**How deep can an 800 nm mask take a 40 nm hole? A one-cell model**

A polysilicon mask of thickness H = 800 nm covers oxide in which capacitor holes of diameter d = 40 nm are etched. Mask and oxide start etching together, and the depth limit is the oxide depth L reached when the mask is used up.

**Premises**

- The hole keeps its diameter d, and the mask thins uniformly at the constant rate Rm.
- The aspect ratio is x/d, where x is the depth of the hole floor below the top of the oxide. The mask opening is not counted.
- The oxide rate is R(x) = R0/(1 + x/a), with a = d Ac. At the aspect ratio Ac the rate is therefore R0/2.

The model system has the assumed parameters R0 = 6 nm/s, Rm = 1 nm/s and Ac = 20, so a = 800 nm. The depths below belong to this model.

**The smallest model: one cell of oxide, one cell of mask**

Treat all the oxide to be removed as a single cell of thickness L, and give it one rate, the rate at its mid-depth L/2:

R(L/2) = R0/(1 + L/(2a))

Removing the cell takes the time

t = L/R(L/2) = (L/R0)(1 + L/(2a))

The mask cell lasts for H/Rm = 800 s. Setting the two times equal gives

L + L²/(2a) = D, with D = R0 H/Rm

Here D is the depth that the undiminished rate R0 would reach. Multiply by 2a and complete the square:

(L + a)² = a² + 2aD

The positive root is

**L = d Ac [√(1 + 2 R0 H/(Rm d Ac)) − 1]**

With the numbers above, D = 4800 nm and L = 2080 nm, an aspect ratio of 52.1.

**Comparison with the general statement**

In the continuous process the rate falls at every depth, and the etch time is the integral of 1/R(x):

t = ∫₀ᴸ (1 + x/a) dx/R0 = (L + L²/(2a))/R0

This is the one-cell time. The agreement is exact because 1/R(x) is linear in x, and the mean of a linear function over an interval equals its value at the midpoint. Dividing the oxide into more cells, each with its own mid-depth rate, leaves the total time unchanged.

The choice of mid-depth matters. Taking the cell's rate at another point gives:

- Rate at the top, R(0): L = D = 4800 nm
- Rate at mid-depth, R(L/2): L = 2080 nm
- Rate at the floor, R(L): L = (a/2)[√(1 + 4D/a) − 1] = 1600 nm
- Continuous process, solved numerically: L = 2080 nm

The top value ignores the slowing, and the floor value applies the final, slowest rate to the whole etch. The true limit lies between them.

The top, mid-depth and floor rates are compared here by the depth limit each gives as the mask thickness H varies, with d = 40 nm, Ac = 20, R0 = 6 nm/s and Rm = 1 nm/s held fixed. For a thin mask the three curves nearly coincide, and they spread apart as the mask gets thicker. The mid-depth curve, which is also the continuous result, bends away from the straight line of the top rate and stays closer to the floor curve.

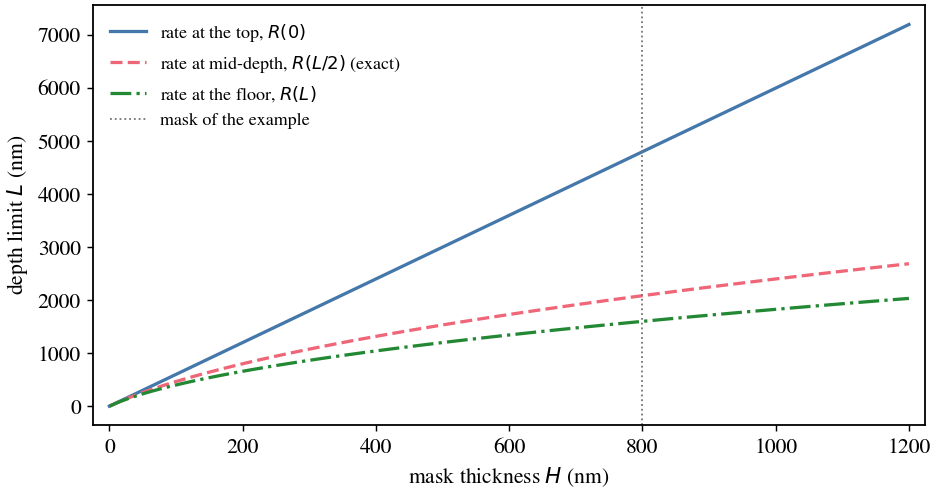

**What extra mask buys**

Differentiating the depth limit with respect to H gives

dL/dH = (R0/Rm)/√(1 + 2D/a) = R(L)/Rm

since √(1 + 2D/a) = 1 + L/a. Extra mask is thus worth the selectivity at the final depth. Here that is 1.66 nm of oxide for each added nanometre of mask, to first order, against an initial selectivity R0/Rm of 6.

If a grows without bound at fixed D, the slowing disappears and L tends to D, the constant-rate result.